\section*{Field crowding in a resistive termination at a die corner}

\subsection*{Model and question}

A 4H-SiC chip blocks $V=1.2$~kV. A resistive film of width $L=50~\mu$m on its surface joins an inner electrode to an outer one. In plan view the film at a corner is a quarter annulus with inner radius $R=150~\mu$m and outer radius $b=R+L$.

Conventions: $r$ is the distance from the common centre of the two arcs. The inner electrode is at potential $V>0$, the outer at zero. $\mathbf E=-\nabla\phi$ is the field in the plane of the film, $E$ its outward radial component, and $E_{\max}$ the largest value of $|\mathbf E|$. $\mathbf K$ is the sheet current (current per unit width).

Premises:
\begin{itemize}
\item[P1.] The state is steady, the film is a two-dimensional sheet, and the electrodes are equipotentials.
\item[P2.] The film is uniform.
\item[P3.] The film is ohmic, $\mathbf E=\rho_s\mathbf K$. The model film has an assumed sheet resistance $\rho_s=10$~G$\Omega$.
\item[P4.] No current passes between film and chip.
\item[P5.] No current crosses the two radii that bound the corner.
\end{itemize}

\textbf{Question.} One parameter or one premise is changed. Does $E_{\max}$ rise or fall, and by how much? Changes 1 to 4 keep all the premises. Changes 5 to 8 drop P2 to P5, one at a time.

\subsection*{Reference solution}

P1 and P4 give $\nabla\cdot\mathbf K=0$. With P2 and P3 this becomes $\nabla^2\phi=0$. No property of the SiC enters the equation or its boundary conditions. A potential independent of angle satisfies P5; by the uniqueness theorem it is the solution once it takes the electrode values.

The same current $I$ crosses every arc, and an arc has length $\pi r/2$:
\begin{equation}\label{eq:arc}
E(r)=\rho_s K(r)=\frac{2\rho_s I}{\pi r}.
\end{equation}
Write $x=L/R$ and $\ell=\ln(1+x)$. The condition $\int_R^b E\,dr=V$ fixes the current:
\begin{equation}\label{eq:sol}
I=\frac{\pi V}{2\rho_s\ell},\qquad
E(r)=\frac{V}{r\ell},\qquad
\phi(r)=\frac{V}{\ell}\ln\frac br .
\end{equation}
The field is largest at the inner electrode. With the mean field $\bar E=V/L$,
\begin{equation}\label{eq:max}
E_{\max}=\frac{V}{R\ln(1+L/R)}=\bar E f(x),\qquad
f(x)=\frac{x}{\ln(1+x)} .
\end{equation}
The crowding factor expands as $f=1+x/2-x^2/12+O(x^3)$. For $L\ll R$ this gives the first-order rule
\begin{equation}\label{eq:rule}
E_{\max}\approx\frac VL\left(1+\frac{L}{2R}\right).
\end{equation}
To this order the field equals its mean at the middle radius $R+L/2$ and grows as $1/r$ from there inward.

The quantity $1/f$ is the average of $1/(1+t)$ over $0\le t\le x$. This function is decreasing and convex, so its average lies below its initial value and, by Jensen's inequality, above its midpoint value:
\begin{equation}\label{eq:bounds}
1<f(x)<1+\frac x2\qquad(x>0).
\end{equation}
The rule therefore overestimates the field.

Reference values: $x=0.333$, $\bar E=240$~kV/cm and $f=1.159$. The maximum field, called $E_0$ below, is 278.1~kV/cm; the field at the outer electrode is 208.6~kV/cm. The rule gives 280.0~kV/cm, too high by 0.69\%. The model film carries $I=655$~nA per corner.

\subsection*{Measures of response}

Define the sensitivity to a parameter $q$ as $S_q=\partial\ln E_{\max}/\partial\ln q$, with the others among $V$, $\rho_s$, $L$, $R$ fixed. Differentiating \eqref{eq:max},
\begin{equation}\label{eq:sens}
S_V=1,\quad S_{\rho_s}=0,\quad S_L=-g,\quad S_R=-(1-g),\qquad
g=\frac{f}{1+x}.
\end{equation}
By \eqref{eq:bounds}, $0<g<1$. Increasing either length lowers the field, at every $x$. Here $S_L=-0.869$ and $S_R=-0.131$: a small fractional change of $L$ has 6.6 times the effect of the same fractional change of $R$.

For a finite change let $\Delta=E_{\max}/E_0-1$, with $E_{\max}$ taken after the change. The prediction $\Delta_{\rm est}$ is the same relative change with both fields taken from first-order estimates.

\subsection*{Change 1: voltage or sheet resistance}

\emph{Raise $V$ by 10\%. Separately, halve $\rho_s$ over the whole film.}

\textbf{Reasoning.} The problem for $\phi$ is linear in $V$, so the field rises everywhere by the same fraction as the voltage. The problem does not contain $\rho_s$. Halving $\rho_s$ doubles $K$ and leaves the product $\rho_sK$ unchanged.

\textbf{Calculation.} At the higher voltage \eqref{eq:max} gives 305.9~kV/cm. By \eqref{eq:sol} the power $VI$ scales as $V^2/\rho_s$ and rises by 21\%. With $\rho_s$ halved, $\Delta=0$, while the power per corner of the model film goes from 0.786~mW to 1.57~mW.

\subsection*{Change 2: corner radius}

\emph{Halve or double $R$ at fixed $L$.}

\textbf{Reasoning.} The mean field stays the same. The outer arc is longer than the inner one by the factor $1+x$, and this is also the ratio of the inner to the outer field. A smaller $R$ makes the profile steeper about the same mean, so the maximum rises. The excess over the mean is about $x/2$, here 16.7\%. Halving $R$ doubles this excess; doubling $R$ halves it:
\begin{equation}
\Delta_{\rm est}(R/2)=\frac{1+x}{1+x/2}-1,\qquad
\Delta_{\rm est}(2R)=\frac{1+x/4}{1+x/2}-1 .
\end{equation}
The predictions are $+14.3$\% and $-7.1$\%.

\textbf{Calculation.} Equation \eqref{eq:max} gives 313.2~kV/cm for the halved radius, so $\Delta=+12.6$\%. For the doubled radius it gives 259.5~kV/cm, so $\Delta=-6.7$\%. Since $f>1$, no increase of $R$ lowers the field by more than $1-1/f=13.7$\%.

To hold the excess $f-1$ below a chosen value $\eta$, \eqref{eq:bounds} shows that $R\ge L/(2\eta)$ suffices. For $\eta=5$\% this is 500~$\mu$m. Solving $f=1+\eta$ numerically puts the threshold at $R=492~\mu$m.

\subsection*{Change 3: film width}

\emph{Double or halve $L$ at fixed $R$.}

\textbf{Reasoning.} Widening adds rings of film in series. The current falls, and by \eqref{eq:arc} the field at the unchanged inner arc falls in proportion. The added rings are longer than the original ones and contribute less resistance per unit radial width. Doubling $L$ therefore lowers the field by less than half. Conversely, halving $L$ removes the less resistive half and raises the field by less than a factor of two. From \eqref{eq:rule},
\begin{equation}
\Delta_{\rm est}(2L)=\frac12\,\frac{1+x}{1+x/2}-1,\qquad
\Delta_{\rm est}(L/2)=2\,\frac{1+x/4}{1+x/2}-1 .
\end{equation}
The predictions are $-42.9$\% and $+85.7$\%.

\textbf{Calculation.} The doubled width gives 156.6~kV/cm, so $\Delta=-43.7$\%. The halved width gives 519.0~kV/cm, so $\Delta=+86.6$\%.

Halving the field at fixed $R$ requires the logarithm to double. The new width $L'$ obeys $1+L'/R=(1+x)^2$, hence
\begin{equation}
L'=L(2+x)=117~\mu\mathrm{m}.
\end{equation}
Doubling $L$ and $R$ together also halves the field, because $x$ is unchanged and $\bar E$ is halved. For small changes this scaling reads $S_L+S_R=-1$.

\subsection*{Change 4: widening inward}

\emph{Keep the outer radius $b=200~\mu$m and move the inner electrode inward by 25~$\mu$m.}

\textbf{Reasoning.} Two effects compete: the wider film lowers the field, the tighter arc raises it. With $dR=-dL$, the sensitivities \eqref{eq:sens} combine to
\begin{equation}\label{eq:fixedb}
\left(\frac{\partial\ln E_{\max}}{\partial\ln L}\right)_{b}
=-g+x(1-g)=x-f=x\left(1-\frac1\ell\right).
\end{equation}
At the reference point this is $-0.825$, so the width wins and the field falls. The new ratio of width to radius is 0.60, and \eqref{eq:rule} predicts $\Delta_{\rm est}=-25.7$\%.

\textbf{Calculation.} Equation \eqref{eq:max} with $R=125~\mu$m and $L=75~\mu$m gives 204.3~kV/cm, so $\Delta=-26.5$\%.

The slope \eqref{eq:fixedb} is negative for $\ell<1$ and positive for $\ell>1$. At fixed $b$ the maximum field is therefore smallest at $\ell=1$:
\begin{equation}
R=\frac b{\mathrm e},\qquad E_{\max}=\frac{\mathrm e\,V}{b},
\end{equation}
with $\mathrm e$ the base of natural logarithms. Here these are 73.6~$\mu$m and 163.1~kV/cm. Moving the electrode inward beyond this radius raises the field.

\subsection*{Change 5: graded film}

\emph{Drop P2. Let $\rho_s(r)=\rho_s(R)\,(r/R)^m$, with assumed exponents $m=1$, $-1$ and $2$.}

\textbf{Reasoning.} Current conservation still gives $K\propto1/r$, and $E=\rho_sK$ becomes a power law:
\begin{equation}\label{eq:power}
E(r)=E(R)\left(\frac Rr\right)^{p},\qquad p=1-m .
\end{equation}
To first order the field changes across the film by the fraction $|p|x$, and its mean lies halfway between the extremes:
\begin{equation}\label{eq:rulep}
E_{\max}\approx\bar E\left(1+\frac{|p|x}{2}\right).
\end{equation}
For $m=1$ the rising resistance cancels the spreading of the current: $\Delta_{\rm est}=-14.3$\%. For $m=-1$ the resistance is highest where the current is densest, and the excess doubles: $\Delta_{\rm est}=+14.3$\%. For $m=2$ the slope is reversed: the maximum moves to the outer electrode, with $\Delta_{\rm est}=0$.

\textbf{Calculation.} Integrating \eqref{eq:power} from $R$ to $b$ and setting the result equal to $V$,
\begin{equation}\label{eq:fp}
E(R)=\bar E f_p,\qquad f_p=\frac{(1-p)\,x}{(1+x)^{1-p}-1},
\end{equation}
with $f_p\to f$ as $p\to1$. For $p\ge0$ this is the maximum. For $p<0$ the maximum is $E(b)=\bar E f_p(1+x)^{-p}$.
\begin{itemize}
\item $m=1$: $f_0=1$, the field is uniform, and $\Delta=-13.7$\%. No radial grading gives less, since a maximum cannot lie below the mean.
\item $m=-1$: $f_2=1+x$, the maximum is 320.0~kV/cm, and $\Delta=+15.1$\%.
\item $m=2$: $E(b)=\bar E(1+x)/(1+x/2)=274.3$~kV/cm, and $\Delta=-1.4$\%. The response is of second order: $E(b)/\bar E=1+x/2-x^2/4+O(x^3)$, below $f$ by $x^2/6$ to leading order.
\end{itemize}

\subsection*{Change 6: non-ohmic film}

\emph{Drop P3. Take radial flow in a uniform film with $K\propto E^n$ and an assumed exponent $n=3$.}

\textbf{Reasoning.} The inner arc still carries $1+x$ times the sheet current of the outer arc. For $n>1$ a smaller field ratio, $(1+x)^{1/n}$, drives that current ratio. The profile flattens and the maximum falls. From $K\propto1/r$ the field has the form \eqref{eq:power} with $p=1/n$. By \eqref{eq:rulep} the excess is divided by $n$, which predicts $\Delta_{\rm est}=-9.5$\%.

\textbf{Calculation.} Equation \eqref{eq:fp} with $p=1/n$ gives 252.3~kV/cm for this model film, so $\Delta=-9.3$\%.

The sign holds at every $x$. Indeed $1/f_p$ is the average of $(1+t)^{-p}$ over $0\le t\le x$, which decreases as $p$ grows; thus $f_{1/n}<f$ for $n>1$. As $n\to\infty$ the field tends to $\bar E$. The prefactor of the conduction law and the voltage are both absent from $f_p$, so $E_{\max}$ stays proportional to $V$ while the current scales as $V^n$.

\subsection*{Change 7: leakage into the chip}

\emph{Drop P4. Let an assumed uniform current density $J=1$~mA/cm$^2$ leave the film for the chip.}

\textbf{Reasoning.} Part of the lost current must enter through the inner electrode, so the field there rises. By superposition the added potential is that of a uniform sink with both electrodes at zero. In a straight strip symmetry makes each electrode supply half of the loss, $JL/2$ per unit length of edge. The inner field should rise by about
\begin{equation}\label{eq:half}
\tfrac12\rho_sJL=25.0~\mathrm{kV/cm}.
\end{equation}
Dividing by the reference field from \eqref{eq:rule} gives $\Delta_{\rm est}=+8.9$\%.

\textbf{Calculation.} Current conservation now reads $d(rK)/dr=-Jr$. Integrating outward from $R$,
\begin{equation}\label{eq:leakE}
E(r)=\frac Rr\,E(R)-\rho_sJ\,\frac{r^2-R^2}{2r}.
\end{equation}
A second integration gives the voltage,
\begin{equation}
V=R\ell\,E(R)-\frac{\rho_sJ}{2}\left(\frac{b^2-R^2}{2}-R^2\ell\right).
\end{equation}
Solve for $E(R)$, using $b^2-R^2=R^2x(2+x)$:
\begin{equation}\label{eq:leak}
E(R)=E_0+\frac{\rho_sJR}{4}\bigl[(2+x)f-2\bigr].
\end{equation}
The bracket is positive because $f>1$. For small $x$ the added term is $\tfrac12\rho_sJL\,[1+x/6+O(x^2)]$, which recovers \eqref{eq:half}.

The field \eqref{eq:leakE} decreases with $r$ and is still positive at $b$, where it is 184.6~kV/cm. Hence $E_{\max}=E(R)=304.5$~kV/cm and $\Delta=+9.5$\% in this model.

The field profiles of Changes 5 to 7, plotted with the reference profile at fixed $V=1.2$~kV, $R=150~\mu$m and $L=50~\mu$m, all meet the mean field $\bar E=240$~kV/cm near the middle of the film, so the steeper ones reach the higher maxima. Leakage (at $J=1$~mA/cm$^2$ and $\rho_s=10$~G$\Omega$) and grading with $m=-1$ steepen the profile, while non-ohmic conduction with $n=3$ flattens it. Grading with $m=1$ makes the field uniform, and $m=2$ moves the maximum to the outer electrode.

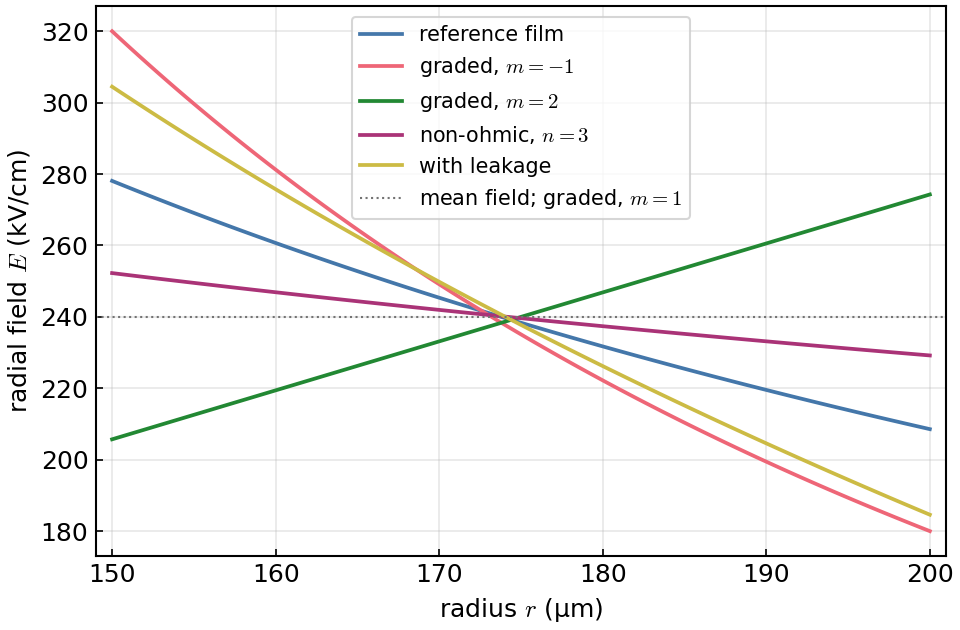

With leakage the answer to Change 1 is altered: $\Delta$ is proportional to $\rho_sJ$, so halving $\rho_s$ halves the rise. Keeping the rise below 5\% at this $J$ requires $\rho_s<5.3$~G$\Omega$.

\subsection*{Change 8: corner joined to straight edges}

\emph{Drop P5. Let the film be a closed band of width $L$ around a rectangular electrode whose four corners are rounded to radius $R$.}

\textbf{Reasoning.} Let $s$ be the distance from the inner electrode. An isolated straight strip and an isolated corner have the potentials
\begin{equation}
\phi_{\rm lin}=V\left(1-\frac sL\right),\qquad
\phi_{\log}=\frac V\ell\ln\frac{b}{R+s}.
\end{equation}
The second is convex in $s$ and lies below the first, which is its chord. On joining, current enters the corner from the sides and raises its potential. The drop next to the inner electrode shrinks, so the field should fall.

For the size, take a strip with both edges held at zero and a coordinate $z$ along it. Its most slowly decaying harmonic disturbance is $\sin(\pi s/L)\,\mathrm e^{-\pi z/L}$. The middle of the inner arc lies $\pi R/4=118~\mu$m from each join, against a decay length $L/\pi=15.9~\mu$m. The prediction is a relative fall of at most about $\exp(-\pi^2R/4L)=0.06$\%.

\textbf{Calculation of the sign.} Extend both trial potentials over the whole band as functions of $s$. Both take the electrode values and have continuous gradients at the joins. Their Laplacians are
\begin{equation}
\begin{array}{lcc}
 & \mbox{corner} & \mbox{straight part}\\
\nabla^2\phi_{\rm lin} & -V/[L(R+s)] & 0\\
\nabla^2\phi_{\log} & 0 & V/[\ell(R+s)^2]
\end{array}
\end{equation}
Thus $\phi_{\rm lin}$ is superharmonic and $\phi_{\log}$ subharmonic. The maximum principle gives $\phi_{\log}\le\phi\le\phi_{\rm lin}$.

Compare slopes at the electrodes, where the three potentials coincide. On the inner one $\bar E\le|\mathbf E|\le E_0$; on the outer one $|\mathbf E|\le\bar E$. Since $\phi$ is harmonic, $|\mathbf E|^2$ is subharmonic and has its maximum on an electrode. Hence $E_{\max}\le E_0$.

\textbf{Calculation of the size.} In the corner use $u=\ln(r/R)$ and the angle $\theta$ from the bisector, $|\theta|\le\pi/4$. Laplace's equation has Cartesian form in $(u,\theta)$. The difference $\delta=\phi-\phi_{\log}$ is harmonic there and vanishes at $u=0$ and $u=\ell$. On the joins,
\begin{equation}
0\le\delta\le\phi_{\rm lin}-\phi_{\log}=V\psi(u),\qquad
\psi=\frac u\ell-\frac{\mathrm e^u-1}{x}.
\end{equation}
The function $\psi$ vanishes at both ends and has $-\psi''\le(1+x)/x$. Therefore
\begin{equation}
\psi\le\frac{1+x}{2x}\,u(\ell-u)\le C\sin\frac{\pi u}{\ell},\qquad
C=\frac{(1+x)\ell^2}{2\pi x}.
\end{equation}
The last step uses $\pi t(1-t)\le\sin\pi t$ on $[0,1]$, which follows from $\sin y\ge y-y^3/6$ for $t\le1/2$ and from symmetry for the rest. The maximum principle then bounds $\delta$ by a harmonic function:
\begin{equation}
\delta\le CV\sin\frac{\pi u}{\ell}\;
\frac{\cosh(\pi\theta/\ell)}{\cosh(\pi^2/4\ell)} .
\end{equation}
At $u=0$, $\theta=0$ the field is $E_0-R^{-1}\partial\delta/\partial u$. With $E_0=V/(R\ell)$ this yields
\begin{equation}
(1-\varepsilon)E_0\le E_{\max}\le E_0,\qquad
\varepsilon=\frac{(1+x)\ell^2}{2x\cosh(\pi^2/4\ell)} .
\end{equation}
Here $\varepsilon=0.0062$\%, within the predicted limit. Under P1 to P4, \eqref{eq:max} is thus an upper bound for the complete band, and for this chip the maximum field lies within that fraction of it.

\subsection*{Predictions against calculation}

\begin{center}
\begin{tabular}{lrrr}
Change & $\Delta_{\rm est}$ (\%) & $\Delta$ (\%) & $E_{\max}$ (kV/cm)\\
\hline
$R$ halved & $+14.3$ & $+12.6$ & 313\\
$R$ doubled & $-7.1$ & $-6.7$ & 259\\
$L$ doubled & $-42.9$ & $-43.7$ & 157\\
$L$ halved & $+85.7$ & $+86.6$ & 519\\
Widened inward & $-25.7$ & $-26.5$ & 204\\
Graded, $m=1$ & $-14.3$ & $-13.7$ & 240\\
Non-ohmic & $-9.5$ & $-9.3$ & 252\\
Leakage & $+8.9$ & $+9.5$ & 304
\end{tabular}
\end{center}

In each row the first-order reasoning gives the correct sign, and the size to within 2 percentage points.